# Maximum-entropy spectral weight for transient data

**Conventions.** Hartree atomic units are used, so energies are in Ha and imaginary times in Ha$^{-1}$. Energies are measured from a fixed reference and lie in a finite window $a\le E\le b$ of length $W=b-a$. An integral over $E$ runs over this window unless another range is named.

Data $h_i^{\rm data}$ are given at $N$ distinct times $0\le\tau_0<\dots<\tau_{N-1}$. Their covariance matrix $C$ is symmetric and positive definite. Bold letters denote vectors with components $i=0,\dots,N-1$. The kernel, and the transform of a spectral weight $c(E)$, are

$$K_i(E)=e^{-\tau_iE},\qquad \mathbf h[c]=\int c(E)\,\mathbf K(E)\,dE .$$

## Problem 1. Transient data and their noise

A normalised antisymmetric trial state $|\Psi\rangle$ is a superposition of orthonormal eigenstates $|n\rangle$ of a Hamiltonian $H$. Their energies $E_n$ are discrete and lie in the window, and the lowest is $E_0$.

(a) Show that $h(\tau)=\langle\Psi|e^{-\tau H}|\Psi\rangle$ is the Laplace transform of a non-negative weight.

(b) A Monte Carlo calculation estimates $h(\tau)$ as the mean of $M$ independent signed samples $X$ of finite variance, with $\langle X\rangle=h(\tau)$. Suppose that the mean with the signs removed, $h_B(\tau)=\langle|X|\rangle$, behaves as $w_Be^{-\tau E_B}$ at large $\tau$, with $E_B<E_0$. Find a lower bound on the relative error.

**Solution.**

(a) Expanding in eigenstates, with $w_n=|\langle n|\Psi\rangle|^2$, gives

$$h(\tau)=\sum_n w_ne^{-\tau E_n}=\int c(E)\,e^{-\tau E}\,dE,\qquad c(E)=\sum_n w_n\,\delta(E-E_n).$$

Each $w_n$ is a squared modulus, so $c\ge0$ even though the wave function changes sign. The normalisation gives $h(0)=\sum_nw_n=1$.

(b) The variance of the mean is $\sigma^2=(\langle X^2\rangle-h^2)/M$. The Cauchy–Schwarz inequality gives $\langle X^2\rangle\ge\langle|X|\rangle^2$, and therefore

$$\frac{\sigma^2}{h^2}\ge\frac1M\left[\left(\frac{h_B}{h}\right)^2-1\right].$$

At large $\tau$ we have $h\simeq w_0e^{-\tau E_0}$, where $w_0>0$ is the total weight at $E_0$. The lower bound on $\sigma/h$ then approaches

$$\frac{w_B}{w_0\sqrt M}\,e^{\kappa\tau},\qquad \kappa=E_0-E_B>0. \tag{1}$$

To hold the relative error fixed, $M$ must grow at least as $e^{2\kappa\tau}$. This is the sign problem of the transient estimate: the long times that suppress the excited states carry exponentially growing noise.

## Problem 2. The stationary weight

Let the default model $m(E)$ be continuous and positive on the window, and let $\alpha>0$. For an integrable weight $c\ge0$ define

$$S[c]=\int\left[c-m-c\ln\frac cm\right]dE,$$

$$\chi^2[c]=(\mathbf h[c]-\mathbf h^{\rm data})^TC^{-1}(\mathbf h[c]-\mathbf h^{\rm data}),$$

$$Q[c]=\alpha S[c]-\tfrac12\chi^2[c],$$

with $0\ln0=0$. No normalisation is imposed on $c$ beyond what the data supply.

(a) Show that $S\le0$, with equality for $c=m$.

(b) Find the form of a strictly positive weight at which $Q$ is stationary.

**Solution.**

(a) Put $f(y)=y\ln y-y+1$. The integrand of $S$ is $-m\,f(c/m)$. We have $f(1)=f'(1)=0$, $f''(y)=1/y>0$ for $y>0$, and $f(0)=1$. Hence $f\ge0$, and $y=1$ is its single zero. It follows that $S\le0$ and that $S=0$ requires $c=m$ almost everywhere.

(b) Write $\mathbf h^{\rm fit}=\mathbf h[c]$ and $\mathbf r=\mathbf h^{\rm fit}-\mathbf h^{\rm data}$. Under a variation $\delta c$, the derivative of the term $c$ cancels the $-1$ that comes from differentiating $-c\ln(c/m)$. Thus

$$\delta S=-\int\ln\frac cm\;\delta c\,dE .$$

Since $C^{-1}$ is symmetric,

$$\delta\left(\tfrac12\chi^2\right)=\int (C^{-1}\mathbf r)\cdot\mathbf K(E)\;\delta c\,dE .$$

The condition $\delta Q=0$ for every $\delta c$ reads

$$-\alpha\ln\frac{c(E)}{m(E)}-(C^{-1}\mathbf r)\cdot\mathbf K(E)=0 .$$

Dividing by $\alpha$ and exponentiating gives

$$\boxed{c(E)=m(E)\exp\left(-\sum_iu_i\,e^{-\tau_iE}\right),\qquad \mathbf u=\frac1\alpha\,C^{-1}\left(\mathbf h^{\rm fit}-\mathbf h^{\rm data}\right)} \tag{2}$$

The unknown function has been reduced to $N$ numbers $u_i$. The relation is implicit, because $\mathbf h^{\rm fit}$ is the transform of the weight on the left. Substituting $\mathbf r=\alpha C\mathbf u$ into the misfit gives

$$\chi^2=\alpha^2\,\mathbf u^TC\mathbf u . \tag{3}$$

## Problem 3. Existence, uniqueness and the global maximum

(a) Show that Eq. (2) has one and just one solution $\mathbf u$, by constructing a convex function whose gradient vanishes there. Write down the Newton step for this function.

(b) Show that the corresponding weight $c_*$ maximises $Q$ among all integrable $c\ge0$ of finite entropy, including weights that vanish on part of the window.

(c) Show that $\chi^2[c_*]\le\chi^2[m]$.

**Solution.**

(a) For arbitrary $\mathbf u$ let $c_{\mathbf u}=m\,e^{-\mathbf u\cdot\mathbf K}$, and define

$$\Phi(\mathbf u)=\int c_{\mathbf u}\,dE+\mathbf u\cdot\mathbf h^{\rm data}+\frac\alpha2\,\mathbf u^TC\mathbf u .$$

Its gradient is

$$\nabla\Phi=-\mathbf h[c_{\mathbf u}]+\mathbf h^{\rm data}+\alpha C\mathbf u ,$$

so $\nabla\Phi=0$ is the same condition as Eq. (2). Its Hessian is $J+\alpha C$, where

$$J_{ij}=\int c_{\mathbf u}\,K_iK_j\,dE .$$

For any vector $\mathbf z$ we have $\mathbf z^TJ\mathbf z=\int c_{\mathbf u}(\mathbf z\cdot\mathbf K)^2dE\ge0$. Because $\alpha C$ is positive definite, $\Phi$ is strictly convex and has at most one stationary point.

The first term of $\Phi$ is positive, and the quadratic term outgrows the linear one in every direction. Hence $\Phi\to\infty$ as $|\mathbf u|\to\infty$, and a minimum exists. This minimum is the unique solution of Eq. (2). The Newton step is

$$\mathbf u\;\to\;\mathbf u-(J+\alpha C)^{-1}\left(\mathbf h^{\rm data}+\alpha C\mathbf u-\mathbf h[c_{\mathbf u}]\right). \tag{4}$$

(b) Let $\mathbf u$ be the solution, let $c$ be any admissible weight, and put $\boldsymbol\eta=\mathbf h[c]-\mathbf h[c_*]$. Equation (2) gives $\ln(c/m)=\ln(c/c_*)-\mathbf u\cdot\mathbf K$ wherever $c>0$. The two entropies are therefore

$$S[c]=\int\left[c-m-c\ln\frac c{c_*}\right]dE+\mathbf u\cdot\mathbf h[c],$$

$$S[c_*]=\int(c_*-m)\,dE+\mathbf u\cdot\mathbf h[c_*].$$

Their difference is

$$S[c_*]-S[c]=\int c_*\,f(c/c_*)\,dE-\mathbf u\cdot\boldsymbol\eta .$$

Expanding the quadratic misfit about $c_*$ and using $C^{-1}\mathbf r=\alpha\mathbf u$ gives

$$\tfrac12\chi^2[c]-\tfrac12\chi^2[c_*]=\alpha\,\mathbf u\cdot\boldsymbol\eta+\tfrac12\boldsymbol\eta^TC^{-1}\boldsymbol\eta .$$

Multiply the entropy difference by $\alpha$ and add the misfit difference. The terms linear in $\boldsymbol\eta$ cancel, leaving

$$Q[c_*]-Q[c]=\alpha\int c_*\,f(c/c_*)\,dE+\tfrac12\boldsymbol\eta^TC^{-1}\boldsymbol\eta . \tag{5}$$

Both terms are non-negative, and the first is positive unless $c=c_*$ almost everywhere. Thus $c_*$ is the unique global maximum. It is strictly positive, so the constraint $c\ge0$ is met without a further multiplier.

(c) Equation (5) gives $Q[c_*]\ge Q[m]=-\tfrac12\chi^2[m]$. Together with $S[c_*]\le0$, this yields

$$\chi^2[c_*]\le\chi^2[m]+2\alpha S[c_*]\le\chi^2[m].$$

## Problem 4. The singular functions of the kernel

Factor the covariance as $C=LL^T$ and define the noise-weighted kernel $\mathbf k(E)=L^{-1}\mathbf K(E)$. From here on, $\chi$ means the square root of $\chi^2[c_*]$.

(a) Construct the singular values $s_k$ and the singular functions $v_k(E)$ of this kernel.

(b) Expand $\ln(c_*/m)$ in the $v_k$, and bound the error made by keeping the first $p$ terms.

(c) Bound $s_{p+1}$ in terms of the times, the window and the covariance.

**Solution.**

(a) Form the Gram matrix $G=\int\mathbf k\,\mathbf k^TdE=L^{-1}\Gamma L^{-T}$, where

$$\Gamma_{ij}=\frac{e^{-(\tau_i+\tau_j)a}-e^{-(\tau_i+\tau_j)b}}{\tau_i+\tau_j},$$

and $\Gamma_{ij}=W$ if $\tau_i+\tau_j=0$. Exponentials with distinct rates are linearly independent on an interval, so $G$ is positive definite. Denote its eigenvalues by $s_1^2\ge\dots\ge s_N^2>0$ and its orthonormal eigenvectors by $\mathbf U_k$. The functions

$$v_k(E)=\frac{\mathbf U_k\cdot\mathbf k(E)}{s_k}$$

satisfy $\int v_kv_l\,dE=\mathbf U_k^TG\,\mathbf U_l/(s_ks_l)=\delta_{kl}$. Completeness of the $\mathbf U_k$ then gives the singular value decomposition

$$\mathbf k(E)=\sum_{k=1}^Ns_k\,\mathbf U_k\,v_k(E).$$

(b) Introduce the weighted residual $\boldsymbol\rho=L^{-1}\mathbf r=\alpha L^T\mathbf u$, whose length is $\chi$. Since $\mathbf u\cdot\mathbf K=\boldsymbol\rho\cdot\mathbf k/\alpha$, Eq. (2) becomes

$$\ln\frac{c_*(E)}{m(E)}=\sum_{k=1}^N\beta_k\,v_k(E),\qquad \beta_k=-\frac{s_k}{\alpha}\,\mathbf U_k\cdot\boldsymbol\rho . \tag{6}$$

The logarithm of $c_*/m$ thus lies in the span of the singular functions. The weight itself is $m$ times the exponential of an element of that span.

Let $R_p(E)$ be the sum of the terms with $k>p$, where $p<N$. Orthonormality gives

$$\int R_p^2\,dE=\sum_{k>p}\beta_k^2\le\frac{s_{p+1}^2}{\alpha^2}\sum_{k>p}(\mathbf U_k\cdot\boldsymbol\rho)^2\le\frac{s_{p+1}^2\chi^2}{\alpha^2}.$$

The root-mean-square error of the logarithm over the window therefore obeys

$$\left(\frac1W\int R_p^2\,dE\right)^{1/2}\le\frac{s_{p+1}\,\chi}{\alpha\sqrt W}. \tag{7}$$

Call $v_k$ *significant* at tolerance $\varepsilon$ if $s_k\chi/(\alpha\sqrt W)>\varepsilon$. By Eq. (7), $\ln(c_*/m)$ lies within a root-mean-square distance $\varepsilon$ of the span of the significant singular functions. By Problem 3(c), the bound remains valid with $\chi^2[m]^{1/2}$ in place of $\chi$, and in that form it can be evaluated before Eq. (2) is solved.

(c) Replace each $K_i$ by its Taylor polynomial of degree $p-1$ about the centre of the window. The Lagrange remainder is at most $e^{-\tau_ia}(\tau_iW/2)^p/p!$ in magnitude. All these polynomials lie in one space of dimension $p$, so the replaced kernel has rank at most $p$.

By the Eckart–Young theorem, $s_{p+1}$ does not exceed the operator norm of the weighted remainder. That norm is at most $\|L^{-1}\|$ times the Hilbert–Schmidt norm of the remainder. With $C_{\min}$ the smallest eigenvalue of $C$, we have $\|L^{-1}\|=C_{\min}^{-1/2}$, and so

$$s_{p+1}\le\frac1{p!}\left[\frac{W}{C_{\min}}\sum_ie^{-2\tau_ia}\left(\frac{\tau_iW}{2}\right)^{2p}\right]^{1/2}.$$

Raising $p$ by one multiplies this bound by at most $\tau_{N-1}W/[2(p+1)]$. Once $p+1$ exceeds $\tau_{N-1}W/2$, the bound falls with every further step, and by a factor whose upper limit itself decreases.

## Problem 5. Resolving two levels

Take equally spaced times $\tau_i=it$ and the flat default model $m=1/W$. Put $x=e^{-tE}$.

(a) How many times are needed for $c_*$ to have two separate maxima inside the window?

(b) Take $N=5$ and noise-free data $h_i^{\rm data}=w_0x_0^i+w_1x_1^i$. Here $x_n=e^{-tE_n}$, $w_0+w_1=1$, and both levels $E_0<E_1$ lie inside the window. Define

$$g(x)=(x-x_0)^2(x-x_1)^2=\sum_{i=0}^4q_ix^i .$$

Adopt the following narrow-peak ansatz for $\alpha\to0$ at fixed $C$. The exponent is $\sum_iu_ix^i=\lambda g(x)+P_1(x)$, where $\lambda\to\infty$ while the coefficients of $P_1$ grow at most as $\ln\lambda$, and the weights of the two peaks tend to $w_0$ and $w_1$. Find $\lambda$, the peak widths and $\chi^2$ to leading order.

(c) Use these results to build a starting vector for Eq. (4).

**Solution.**

(a) Since $K_i=x^i$, Eq. (2) becomes

$$c_*=m\,e^{-P(x)},\qquad P(x)=\sum_{i=0}^{N-1}u_ix^i .$$

The map from $E$ to $x$ is monotonic, so maxima of $c_*$ are minima of $P$. Two interior minima have a maximum between them, so $P'$ needs at least three zeros. Its degree is at most $N-2$, which requires $N\ge5$.

(b) Put $D=x_0-x_1$. Near $E_n$ we have $x-x_n\simeq-t\,x_n(E-E_n)$, and hence

$$\lambda g\simeq\frac{(E-E_n)^2}{2\gamma_n^2},\qquad \gamma_n=\frac1{\sqrt{2\lambda}\,D\,t\,x_n}.$$

Since $\gamma_n\propto\lambda^{-1/2}$, the variation of $P_1$ across a peak is at most of order $\lambda^{-1/2}\ln\lambda$, so $P_1$ is constant there to leading order. Each peak is then a Gaussian of standard deviation $\gamma_n$, over which the mean of $\lambda g$ is $1/2$. The total weight is 1, so

$$\int c_*\,g\,dE\simeq\frac1{2\lambda}.$$

The same integral equals $\mathbf q\cdot\mathbf h^{\rm fit}$. The polynomial $g$ vanishes at both levels, which gives $\mathbf q\cdot\mathbf h^{\rm data}=w_0g(x_0)+w_1g(x_1)=0$. Using Eq. (2) and $\mathbf u\simeq\lambda\mathbf q$,

$$\int c_*\,g\,dE=\mathbf q\cdot\mathbf r=\alpha\,\mathbf q^TC\mathbf u\simeq\alpha\lambda\,\mathbf q^TC\mathbf q .$$

Equating the two expressions fixes $\lambda$. The widths follow, and Eq. (3) gives the misfit:

$$\lambda\simeq\left(2\alpha\,\mathbf q^TC\mathbf q\right)^{-1/2},\qquad \gamma_n\simeq\frac{\left(\alpha\,\mathbf q^TC\mathbf q/2\right)^{1/4}}{D\,t\,x_n},\qquad \chi^2\simeq\frac\alpha2 . \tag{8}$$

Within the ansatz, the upper peak is wider than the lower one by the factor $x_0/x_1=e^{t(E_1-E_0)}$. Independent samples give $C\propto1/M$, so at fixed $\alpha$ the widths scale as $M^{-1/4}$. Halving them takes 16 times as many samples.

(c) The area of peak $n$ is $\sqrt{2\pi}\,\gamma_n\,m\,e^{-P_1(x_n)}$. Setting it equal to $w_n$ gives

$$P_1(x_n)=\ell_n,\qquad \ell_n=\ln\frac{\sqrt{2\pi}\,m\,\gamma_n}{w_n}.$$

The straight line through these two values completes the starting polynomial

$$P^{(0)}(x)=\lambda g(x)+\ell_0+\frac{\ell_0-\ell_1}{D}\,(x-x_0). \tag{9}$$

Its five coefficients form the starting vector.

## Problem 6. Synthetic data for a two-level model

Two levels are placed at $E_0=0$ and $E_1=\Delta$, with an assumed gap $\Delta$ = 0.124 Ha. The other parameters of this model are also assumed values, and the results belong to the model:

- The lower level has weight $w_0$ = 0.8, and $w_1=1-w_0$.
- There are five times $\tau_i=it$, $i=0,\dots,4$, with $t$ = 5 Ha$^{-1}$.
- The covariance is diagonal, with standard deviations $\sigma_i=\sigma_0e^{\kappa\tau_i}$ that grow as in Eq. (1). Here $\sigma_0$ = 10⁻⁵ and $\kappa$ = 0.1 Ha.
- The window runs from $a$ = −0.05 Ha to $b$ = 0.25 Ha, with $m=1/W$.
- The entropy has the coefficient $\alpha$ = 1.

The data are set equal to their noise-free values $h_i^{\rm data}=w_0+w_1e^{-\tau_i\Delta}$.

(a) Evaluate the narrow-peak estimates.

(b) Solve Eq. (2).

(c) Extract the two levels and the gap. Compare the lower level with the logarithmic slope of the last two data.

(d) Decide which singular functions are significant at tolerance $\varepsilon=1$.

**Solution.**

(a) Here $x_0=1$, $x_1$ = 0.5379 and $D$ = 0.4621. Multiplying out $g$ gives

$$\mathbf q=\left(x_1^2,\;-2x_1(1+x_1),\;(1+x_1)^2+2x_1,\;-2(1+x_1),\;1\right).$$

Hence $\mathbf q^TC\mathbf q=\sum_iq_i^2\sigma_i^2$ = 3.40 × 10⁻⁸. Equation (8) gives $\lambda$ = 3837, $\gamma_0$ = 0.00494 Ha and $\gamma_1$ = 0.00919 Ha. The constants in Eq. (9) are $\ell_0$ = −2.96 and $\ell_1$ = −0.958.

(b) Start from Eq. (9) and apply Eq. (4) eight times, evaluating the integrals by the midpoint rule with 100 cells. With $L=\mathrm{diag}(\sigma_i)$, the weighted residuals are $\rho_i=\alpha\sigma_iu_i$. The result is:

| $i$ | $h_i^{\rm data}$ | $\sigma_i$ | $u_i$ | $\rho_i$ |
|---|---|---|---|---|
| 0 | 1.000000 | 1.00 × 10⁻⁵ | 1078.26 | 0.011 |
| 1 | 0.907589 | 1.65 × 10⁻⁵ | -6235.27 | -0.103 |
| 2 | 0.857877 | 2.72 × 10⁻⁵ | 13091.91 | 0.356 |
| 3 | 0.831135 | 4.48 × 10⁻⁵ | -11799.77 | -0.529 |
| 4 | 0.816749 | 7.39 × 10⁻⁵ | 3861.87 | 0.285 |

The spectral weight is

$$c_*(E)=\frac1W\exp\left(-\sum_{i=0}^4u_i\,e^{-itE}\right).$$

Integrating this function against each $K_i$ and forming $(h_i^{\rm fit}-h_i^{\rm data})/(\alpha\sigma_i^2)$ returns the $u_i$. It therefore satisfies Eq. (2), and by Problem 3 it is the global maximum of $Q$. The misfit is $\chi^2$ = 0.498, compared with the narrow-peak value $\alpha/2$ = 0.500.

(c) The cubic $P'$ has three zeros in the window. They give two maxima of $c_*$ and a minimum between them at $E$ = 0.0552 Ha. Divide the window at this minimum. On each part define the weight $A_n$, the centroid $\bar E_n$ and the width $\bar\gamma_n$ by

$$A_n=\int_nc_*\,dE,\qquad \bar E_n=\frac1{A_n}\int_nE\,c_*\,dE,\qquad \bar\gamma_n^2=\frac1{A_n}\int_n(E-\bar E_n)^2c_*\,dE .$$

| Quantity | Lower peak | Upper peak |
|---|---|---|
| Input level $E_n$ (Ha) | 0 | 0.124 |
| Position of the maximum (Ha) | -0.00037 | 0.12658 |
| Centroid $\bar E_n$ (Ha) | 0.00058 | 0.12564 |
| Input weight $w_n$ | 0.800 | 0.200 |
| Recovered weight $A_n$ | 0.806 | 0.194 |
| Width $\bar\gamma_n$ (Ha) | 0.00503 | 0.00957 |
| Narrow-peak width $\gamma_n$ (Ha) | 0.00494 | 0.00919 |

Each centroid lies within one peak width of its input level, and the upper peak is the wider one. The input levels are sharp, so these widths belong to the reconstruction. The recovered gap is $\bar E_1-\bar E_0$ = 0.1251 Ha, which differs from the input by 0.0011 Ha.

The logarithmic slope of the last two data gives the ground-level estimate $t^{-1}\ln(h_3^{\rm data}/h_4^{\rm data})$ = 0.00349 Ha. It lies above $E_0=0$ because the term $w_1e^{-\tau\Delta}$ is still decaying at these times. The centroid $\bar E_0$, obtained from the same set of five data, is closer to $E_0$.

The extraction of the two levels is illustrated by plotting $c_*(E)$, evaluated from the tabulated $u_i$ for $\alpha$ = 1, together with the narrow-peak Gaussians of weights $w_n$ and widths $\gamma_n$ centred on the input levels. The Gaussians follow both peaks closely, and the peak near $E_1$ is the wider and weaker one. Its maximum lies at 0.1266 Ha, slightly above the input level at 0.124 Ha.

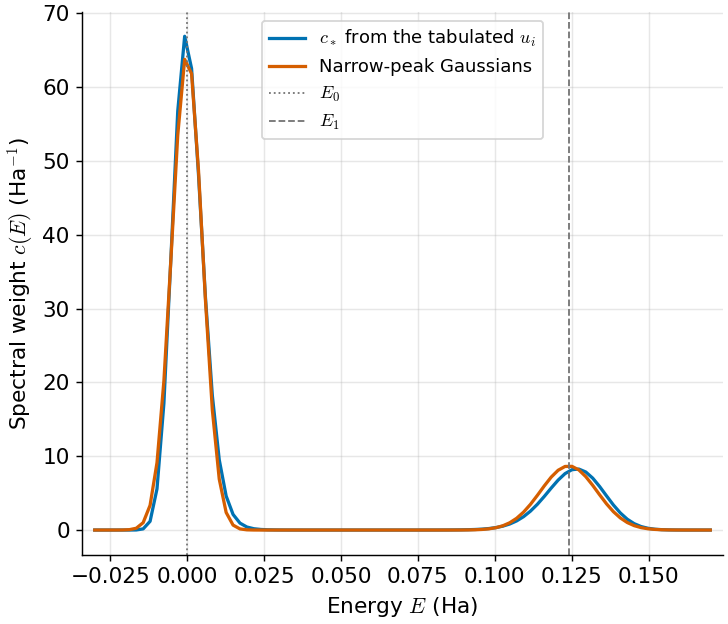

(d) Diagonalising $G$ and using Eq. (6) gives the following dimensionless values. The last column is the root-mean-square contribution of each term to $\ln(c_*/m)$.

| $k$ | $s_k/\sqrt W$ | $s_k\chi/(\alpha\sqrt W)$ | $\lvert\beta_k\rvert/\sqrt W$ |
|---|---|---|---|
| 1 | 1.11 × 10⁵ | 7.82 × 10⁴ | 24.1 |
| 2 | 2.49 × 10⁴ | 1.76 × 10⁴ | 0.908 |
| 3 | 3990 | 2820 | 29.7 |
| 4 | 419 | 296 | 3.44 |
| 5 | 25.4 | 17.9 | 17.9 |

The largest singular value is 4360 times the smallest, yet all five singular functions are significant at $\varepsilon=1$. Dropping the fifth would change $\ln(c_*/m)$ by 17.9 in root mean square, which respects the bound (7) and exceeds the tolerance. The two-peaked weight with the gap of 0.1251 Ha is therefore $m$ times the exponential of a combination of all five singular functions.